## Which polarisation operator belongs in a relativistic Kubo–Bastin formula?

I want to set up the spin Hall conductivity of Pt from the Dirac Hamiltonian. Which spin-like operator is conserved, and what current goes with it? How does the Bastin formula then split into $\sigma^{I}+\sigma^{II}$, and does the Středa relation for $\sigma^{II}$ hold for spin as well as for charge?

---

## Answer

### 1. Premises and conventions

Take independent electrons of mass $m$ and charge $q=-e$, in SI units, with

$$H=c\,\boldsymbol\alpha\cdot\boldsymbol\pi+\beta mc^2+U(\mathbf r),\qquad \boldsymbol\pi=\mathbf p-q\mathbf A,\qquad \mathbf A=\tfrac12B\,(-y,x,0).$$

In $2\times2$ blocks, with Pauli matrices $\hat{\boldsymbol\sigma}$,

$$\beta=\begin{pmatrix}1&0\\0&-1\end{pmatrix},\quad \gamma_5=\begin{pmatrix}0&1\\1&0\end{pmatrix},\quad \boldsymbol\Sigma=\begin{pmatrix}\hat{\boldsymbol\sigma}&0\\0&\hat{\boldsymbol\sigma}\end{pmatrix},\quad \boldsymbol\alpha=\gamma_5\boldsymbol\Sigma .$$

Thus $\beta$ and $\gamma_5$ anticommute, both commute with $\boldsymbol\Sigma$, and $\Sigma_i\Sigma_j=\delta_{ij}+i\epsilon_{ijk}\Sigma_k$. The velocity is $\mathbf v=(i/\hbar)[H,\mathbf r]=c\boldsymbol\alpha$.

States are occupied according to the Fermi function $f(E)$ with chemical potential $\mu$; zero temperature is understood as a limit. Traces refer to a sample of volume $\Omega$. I assume they are regularised so that they converge, are cyclic and leave no boundary term at $E\to-\infty$. The limit $\Omega\to\infty$ precedes the limit $\eta\to0^+$ of the broadening introduced below.

### 2. The conserved operator and its current

For the free Hamiltonian $H_0$, with $U=0$ and $B=0$, the algebra gives

$$[H_0,\Sigma_i]=cp_j\gamma_5[\Sigma_j,\Sigma_i]=2ic\,(\boldsymbol\alpha\times\mathbf p)_i ,$$

$$[H_0,\beta\Sigma_i]=-cp_j\,\beta\gamma_5\{\Sigma_j,\Sigma_i\}=-2c\,\beta\gamma_5\,p_i ,$$

$$[H_0,\gamma_5p_i]=mc^2[\beta,\gamma_5]\,p_i=2mc^2\,\beta\gamma_5\,p_i .$$

Neither $\boldsymbol\Sigma$ nor $\beta\boldsymbol\Sigma$ is conserved. The third line divided by $mc$ cancels the second, so

$$\boxed{\mathbf T=\beta\boldsymbol\Sigma+\frac{\gamma_5\,\mathbf p}{mc},\qquad [H_0,\mathbf T]=0 .}\tag{1}$$

On a positive-energy state at rest, $\tfrac\hbar2\mathbf T$ acts as the spin $\tfrac\hbar2\hat{\boldsymbol\sigma}$.

The component $T_z$ commutes with $\alpha_x$, $\alpha_y$, $\Sigma_z$, $x$, $y$, $\pi_x$ and $\pi_y$. Since $\Sigma_zT_z=\beta+\alpha_zp_z/mc$, the full Hamiltonian obeys

$$H=c(\alpha_x\pi_x+\alpha_y\pi_y)+mc^2\,\Sigma_zT_z+U,\qquad [H,T_z]=\frac{i\hbar}{mc}\,\gamma_5\,\partial_zU .\tag{2}$$

If $\psi$ solves the Dirac equation, $\phi=T_z\psi$ satisfies $i\hbar\,\partial_t\phi=H\phi-[H,T_z]\psi$. Differentiating $\psi^\dagger\phi$ therefore gives

$$\partial_t\,\mathrm{Re}(\psi^\dagger T_z\psi)+\nabla\cdot\mathrm{Re}(\psi^\dagger c\boldsymbol\alpha T_z\psi)=-\frac{\partial_zU}{mc}\,\psi^\dagger\gamma_5\psi .$$

This identifies $c\boldsymbol\alpha T_z$ as the polarisation current and the right side as a torque density. To treat charge and spin together, define the Hermitian operators

$$J=Q\,v_x,\qquad j=q\,v_y,\qquad Q=q\ \ \text{(charge)}\quad\text{or}\quad Q=\tfrac\hbar2T_z\ \ \text{(spin)}.$$

The conductivity $\sigma_{xy}$ is the induced $\langle J\rangle/\Omega$ per unit electric field along $y$.

### 3. From Kubo to Bastin

Switch on the perturbation $H'=-q\mathcal E y\,e^{\eta t/\hbar}$. In the eigenbasis of $H$, write $\Delta=E_n-E_m$ and $f_n=f(E_n)$. The linearised von Neumann equation, $i\eta\,\delta\rho=[H,\delta\rho]+[H',f(H)]$, has the solution

$$\delta\rho_{mn}=\frac{(f_n-f_m)\,H'_{mn}}{\Delta+i\eta}.$$

The definition of the velocity gives $q\,y_{mn}=i\hbar\,j_{mn}/\Delta$. Taking $\mathrm{Tr}(J\,\delta\rho)$ at $t=0$ yields the Kubo formula

$$\sigma_{xy}=-\frac{i\hbar}{\Omega}\sum_{n,m}\frac{f_n-f_m}{\Delta}\,\frac{J_{nm}\,j_{mn}}{\Delta+i\eta}.\tag{3}$$

Assume that the weight $\Omega^{-1}\sum J_{nm}j_{mn}\,\delta(E-E_n)\,\delta(E'-E_m)$ becomes smooth near $E=E'$ as $\Omega\to\infty$. The difference

$$\frac1{\Delta+i\eta}-\frac{\Delta}{(\Delta+i\eta)^2}=\frac{i\eta}{(\Delta+i\eta)^2}$$

then integrates to $\eta$ times a quantity with a finite limit. The denominator $\Delta(\Delta+i\eta)$ in (3) may thus be replaced by $(\Delta+i\eta)^2$.

Introduce $G(\zeta)=(\zeta-H)^{-1}$ and $G_\pm=G(E\pm i\eta)$. A prime denotes the energy derivative, so $G'=-G^2$. In the $f_n$ term the squared denominator is a matrix element of $-G_+'$ at $E=E_n$, and in the $f_m$ term one of $-G_-'$ at $E=E_m$. This gives the Bastin formula

$$\sigma_{xy}=\frac{i\hbar}{\Omega}\int dE\,f\;\mathrm{Tr}\big[J\,G_+'\,j\,\delta(E-H)-J\,\delta(E-H)\,j\,G_-'\big].\tag{4}$$

### 4. The split

Abbreviate $\langle X,Y\rangle=\mathrm{Tr}[JXjY]$ and insert $\delta(E-H)=\frac{i}{2\pi}(G_+-G_-)$ in (4):

$$\sigma_{xy}=-\frac{\hbar}{2\pi\Omega}\int dE\,f\,K,$$

$$K=\langle G_+',G_+\rangle-\langle G_+',G_-\rangle-\langle G_+,G_-'\rangle+\langle G_-,G_-'\rangle .$$

Define

$$W(E)=\langle G_+,G_+\rangle-2\langle G_+,G_-\rangle+\langle G_-,G_-\rangle,\qquad S(\zeta)=\langle G',G\rangle-\langle G,G'\rangle .$$

The derivative $\tfrac12W'$ contains both mixed terms of $K$. Subtracting it leaves $K-\tfrac12W'=\tfrac12[S(E+i\eta)-S(E-i\eta)]$. Integration of $W'$ by parts then gives $\sigma_{xy}=\sigma^I_{xy}+\sigma^{II}_{xy}$, with

$$\boxed{\begin{aligned}\sigma^{I}_{xy}&=\frac{\hbar}{4\pi\Omega}\int dE\,f'(E)\,W(E),\\ \sigma^{II}_{xy}&=-\frac{\hbar}{4\pi\Omega}\int dE\,f(E)\,\big[S(E+i\eta)-S(E-i\eta)\big].\end{aligned}}\tag{5}$$

At zero temperature $f'=-\delta(E-\mu)$, so $\sigma^I$ is a Fermi-surface term, while $\sigma^{II}$ integrates over the Fermi sea. No conservation law for $Q$ has been used, so (5) holds for charge and spin in any potential $U$ that meets the premises above.

### 5. The Středa relation

Now suppose that $Q$ commutes with $H$, $x$ and $y$ and does not depend on $B$. From $[H,\mathbf r]=-i\hbar\mathbf v$ follows $G\mathbf vG=(i/\hbar)[G,\mathbf r]$. Using $G'=-G^2$ and cyclicity,

$$S=q\,\mathrm{Tr}\,Q\big[v_yG\,(Gv_xG)-v_xG\,(Gv_yG)\big]=\frac{iq}{\hbar}\,\mathrm{Tr}\,Q\big(v_yG\,[G,x]-v_xG\,[G,y]\big).$$

The terms with a coordinate between two resolvents vanish. For example,

$$\mathrm{Tr}(Q\,v_yGxG)=\frac i\hbar\,\mathrm{Tr}(Q\,[G,y]\,x)=\frac i\hbar\,\mathrm{Tr}(QG\,[y,x])=0 .$$

What remains is $S=(iq/\hbar)\,\mathrm{Tr}[QG^2(xv_y-yv_x)]$. The Hamiltonian is linear in $B$, with $\partial_BH=-\tfrac q2(xv_y-yv_x)$, and $\partial_BG=G\,(\partial_BH)\,G$. Hence

$$S(\zeta)=-\frac{2i}{\hbar}\,\partial_B\,\mathrm{Tr}[QG(\zeta)] .$$

Because $G_+-G_-=-2\pi i\,\delta(E-H)$, the bracket in (5) equals $-(4\pi/\hbar)\,\partial_B\mathrm{Tr}[Q\,\delta(E-H)]$. At fixed $\mu$ and temperature $f(E)$ does not depend on $B$, so the derivative can be taken outside the integral:

$$\boxed{\sigma^{II}_{xy}=\frac{\partial}{\partial B}\,\frac{\mathrm{Tr}[Q\,f(H)]}{\Omega}\bigg|_{\mu}.}\tag{6}$$

For charge the conditions on $Q$ hold for any $U$. With the particle density $n$,

$$\sigma^{II}_{xy}=q\,\frac{\partial n}{\partial B}\bigg|_\mu .$$

For spin, (2) shows that the conditions hold when $\partial_zU=0$. Then $\sigma^{II}_{xy}$ is the field derivative of the density of $\tfrac\hbar2T_z$. For a crystal potential that varies along $z$, the spin term $\sigma^{II}_{xy}$ is given by the integral in (5).

### 6. Illustration: a model spin Hall metal

In place of the bands of Pt, take a model metal with one isotropic Dirac pocket. It is described by $H$ with $U=0$, with $c$ and $mc^2$ read as a band velocity and a half-gap, and with $T_z$ as its polarisation. Let $B\to0$ and $\mu>mc^2$, at zero temperature.

**Decoupling.** Since $\beta\Sigma_z$ and $\gamma_5$ anticommute, $T_z^2=1+u^2$, where $u=p_z/mc$. The eigenvalues of $T_z$ are $s\tau$, with $s=\pm1$ and $\tau=\sqrt{1+u^2}$. The matrices $\alpha_x,\alpha_y,\Sigma_z$ obey the Pauli algebra, with $\alpha_x\alpha_y=i\Sigma_z$. By (2), each sector $(s,p_z)$ is a two-dimensional Dirac system with mass term $sM$, where $M=mc^2\tau$. Its energies are $\pm\varepsilon$, with $\varepsilon^2=M^2+c^2(p_x^2+p_y^2)$, and it carries $Q=\hbar s\tau/2$.

The intraband weight in (3) is proportional to $p_xp_y$ and vanishes on angular integration. The interband weight has $|\Delta|\ge2mc^2$. The smoothness premise of section 3 is therefore met.

**Surface term.** In one sector $G=(\zeta+H)/(\zeta^2-\varepsilon^2)$, so

$$\mathrm{Tr}[\alpha_xG(\zeta_1)\,\alpha_yG(\zeta_2)]=\frac{2isM(\zeta_1-\zeta_2)+4c^2p_xp_y}{(\zeta_1^2-\varepsilon^2)(\zeta_2^2-\varepsilon^2)} .$$

Angular integration removes $p_xp_y$ and leaves the mixed term of $W$, for which $\zeta_1-\zeta_2=2i\eta$. Per unit area,

$$W(\mu)=\frac{Qq}{2\pi\hbar^2}\int_M^\infty\frac{8\eta\,sM\,\varepsilon\,d\varepsilon}{|(\mu+i\eta)^2-\varepsilon^2|^2}\;\longrightarrow\;\frac{Qq\,sM}{\hbar^2\mu}$$

for $M<\mu$, because the integrand narrows to a Lorentzian at $\varepsilon=\mu$. For $M>\mu$ the limit is zero. By (5), each sector with $M<\mu$ contributes $-(Qqs/2h)\,M/\mu$ to $\sigma^I$.

**Sea term.** In a field, $(\alpha_x\pi_x+\alpha_y\pi_y)^2=\pi_x^2+\pi_y^2-\hbar qB\,\Sigma_z$. The Landau levels are therefore $\pm\sqrt{M^2+2l\hbar|qB|c^2}$ for $l\ge1$, together with one unpaired level at $sM\,\mathrm{sgn}(qB)$. Each holds $|qB|/h$ states per area. The part of the density of states that is odd in $B$ is

$$\frac{qB}{2h}\big[\delta(E-sM)-\delta(E+sM)\big].$$

By (6), the sector contributes $(Qqs/2h)\,[f(M)-f(-M)]$ to $\sigma^{II}$. The term $f(-M)=1$ belongs to the filled lower band and does not depend on $\mu$. I define the pocket's conductivity by subtracting the value for $\mu$ in the gap, which removes this term and leaves $Qqs/2h$ for $M<\mu$.

**Sum over sectors.** Put $\kappa=mc/\hbar$, $g=\mu/mc^2$ and $u_F=\sqrt{g^2-1}$. Summing over $s$ and integrating with $dp_z/h=\kappa\,du/2\pi$ gives

$$\sigma^{I}_{xy}=-\frac{q\kappa}{8\pi^2}\int_{-u_F}^{u_F}\frac{\tau^2}{g}\,du=-\frac{q\kappa}{8\pi^2}\,\frac{2u_F}{g}\Big(1+\frac{u_F^2}{3}\Big),$$

$$\sigma^{II}_{xy}=\frac{q\kappa}{8\pi^2}\int_{-u_F}^{u_F}\tau\,du=\frac{q\kappa}{8\pi^2}\,\big(g\,u_F+\operatorname{arsinh}u_F\big).$$

The total also follows directly from (3). The band projectors $P_\pm=\tfrac12(1\pm H_0/\varepsilon)$ give $\mathrm{Im}\,\mathrm{Tr}[P_+v_xT_zP_-v_y]=2mc^4\tau^2/\varepsilon$, and $\Delta=2\varepsilon$, so

$$\sigma_{xy}=\frac{q\hbar^2mc^4}{2}\int_{\varepsilon<\mu}\frac{d^3p}{h^3}\,\frac{\tau^2}{\varepsilon^3}.\tag{7}$$

**Numbers.** Assume a band velocity of 5 × 10⁵ m/s, a half-gap of 0.5 eV and a chemical potential of 1 eV measured from mid-gap. Then $\kappa$ = 1.52 nm⁻¹ and $u_F$ = 1.73. The resulting spin Hall conductivities rest on these assumed parameters and are the model's, not those of Pt:

| Contribution of the pocket | Value in $(\hbar/e)$ S/cm |
|---|---|
| Fermi surface, $\sigma^{I}_{xy}$ | 162.2 |
| Fermi sea, $\sigma^{II}_{xy}$ | -223.9 |
| Sum | -61.7 |
| Kubo integral (7) | -61.7 |

The sum agrees with the Kubo integral. The two parts have opposite signs and the sea term is the larger in magnitude, so it sets the sign of the pocket's spin Hall conductivity.

Does the sea term dominate at every filling of the pocket? The plot shows $\sigma^{I}_{xy}$, $\sigma^{II}_{xy}$ and their sum as $\mu$ rises from the band edge, with the band velocity held at 5 × 10⁵ m/s and the half-gap at 0.5 eV. Both parts grow steeply from the edge, where they almost cancel, but the sea term is the larger throughout and the sum stays negative, as the positive integrand of (7) requires for $q=-e$.

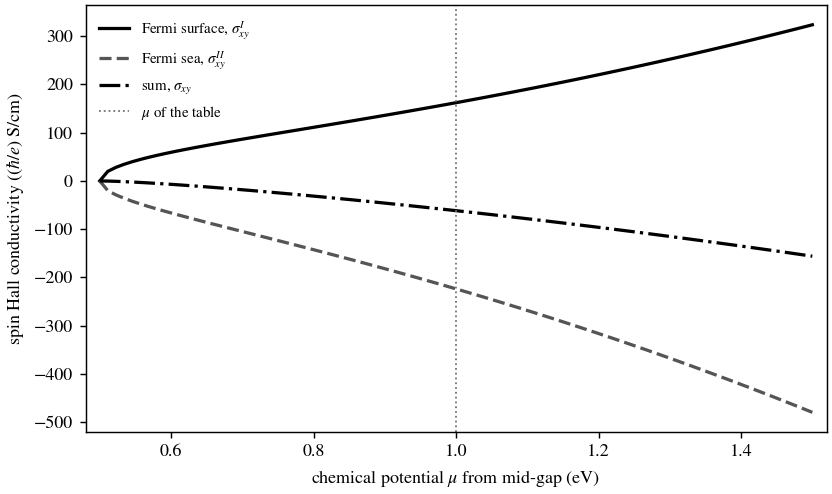

